Kink-and-tail zinc profile in GaAs from a two-step diffusivity

Problem

Zinc diffuses at constant temperature for t = 3600 s into a GaAs wafer with a uniform donor density N_D = 10¹⁷ cm⁻³. Treat the wafer as a half-space x ≥ 0, initially free of Zn. The Zn concentration C has diffusivity D₁ above a threshold C* and D₂ below it. These model parameters are assumed, so the results belong to the model:

Surface concentration, held constant: C₀ = 10²⁰ cm⁻³
Threshold: C* = 10¹⁹ cm⁻³
Diffusivities: D₁ = 10⁻¹³ cm²/s, D₂ = 10⁻¹² cm²/s

Count each Zn atom as one acceptor. Find (a) the depth of the kink, where C = C*, and the slopes on either side, (b) the junction depth and (c) the Zn dose.

Solution

Profile. The flux is J = −D ∂C/∂x, and conservation of Zn requires ∂C/∂t = −∂J/∂x. The initial and boundary conditions contain no length, so let C depend on η = x/(2√t):

d/dη (D dC/dη) = −2η dC/dη.

The threshold lies at a fixed value η = b, so the kink moves as x* = 2b√t. On each side D is constant, dC/dη is proportional to exp(−η²/D), and C is a constant plus an error function.

Define L₁ = √(D₁t), L₂ = √(D₂t), λ = b/√D₁ and z = b/√D₂. Imposing C(0) = C₀, C(x*) = C* and C(∞) = 0 gives

C = C₀ − (C₀ − C*) erf(x/(2L₁))/erf λ for x ≤ x*,  (1)

C = C* erfc(x/(2L₂))/erfc z for x ≥ x*.  (2)

Kink condition. Because C is continuous and no Zn is stored at the kink, the fluxes on its two sides are equal. Differentiating (1) and (2) and cancelling the common factor 1/√(πt) yields

√D₁ (C₀ − C*) exp(−b²/D₁)/erf(b/√D₁) = √D₂ C* exp(−b²/D₂)/erfc(b/√D₂).  (3)

As b grows from zero, the left side falls from infinity to zero. The right side rises from a finite value, since exp(z²) erfc z = (2/√π) ∫₀^∞ exp(−u² − 2uz) du decreases with z. Equation (3) therefore has a single positive root.

(a) Kink. With k = (C₀ − C*)/C* = 9 and ρ = √(D₂/D₁) = 3.16, equation (3) becomes

k exp(−λ²)/erf λ = ρ exp(−λ²/ρ²)/erfc(λ/ρ).

Numerical solution gives λ = 0.962 and z = λ/ρ = 0.304. The diffusion lengths are L₁ = 0.190 µm and L₂ = 0.600 µm, so

x* = 2λL₁ = 0.365 µm.

The slope magnitudes at the kink are

surface side: (C₀ − C*) exp(−λ²)/(√π L₁ erf λ) = 1.28 × 10²⁴ cm⁻⁴,

deep side: C* exp(−z²)/(√π L₂ erfc z) = 1.28 × 10²³ cm⁻⁴.

Equal fluxes make their ratio D₂/D₁ = 10. A steep front that breaks into a flatter tail thus requires D₂ > D₁ in this model.

(b) Junction. Since N_D < C*, the point C = N_D lies in the tail. With y = x_j/(2L₂), equation (2) gives

erfc y = (N_D/C*) erfc z = 0.00667.

Hence y = 1.92 and x_j = 2yL₂ = 2.30 µm.

Joining (1) and (2) at the kink gives the full profile, plotted on a logarithmic scale for t = 3600 s and D₂/D₁ = 10. The steep front falls from C₀ to C* within x* = 0.365 µm, where the slope drops in magnitude by the factor D₂/D₁. The flatter tail then carries the Zn much deeper and crosses the donor level N_D at x_j = 2.30 µm.

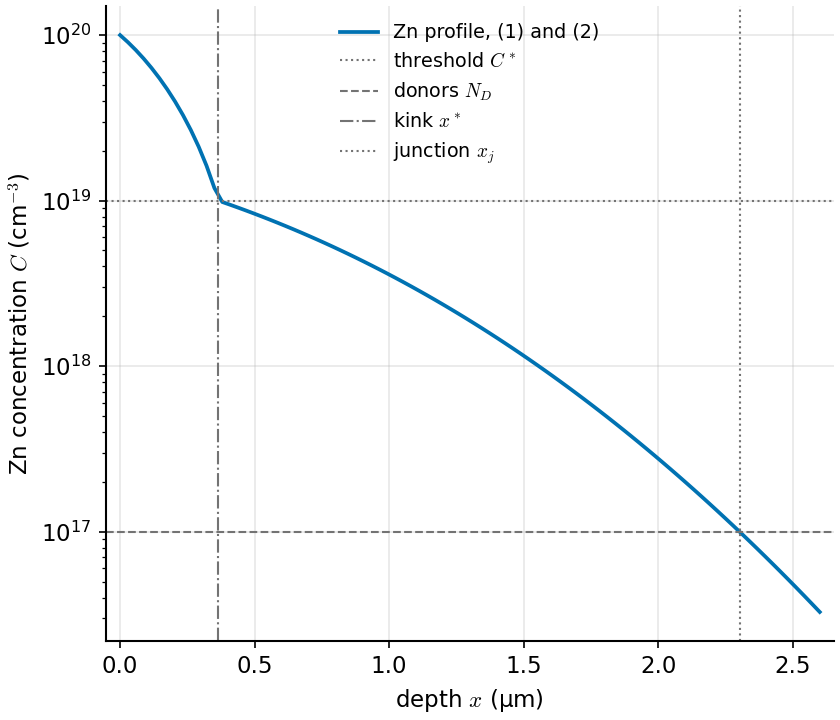

(c) Dose. From (1), the surface flux is (C₀ − C*) √(D₁/(πt))/erf λ. Its time integral is

Q = 2(C₀ − C*) L₁/(√π erf λ) = 2.33 × 10¹⁵ cm⁻².

As a check, integrating the profile over depth gives 1.77 × 10¹⁵ cm⁻² above the kink and 5.60 × 10¹⁴ cm⁻² in the tail, which add up to Q.

Because λ, z and y do not depend on time, x*, x_j and Q all grow as √t. Quadrupling the diffusion time doubles each of them and leaves x_j/x* = 6.31 unchanged.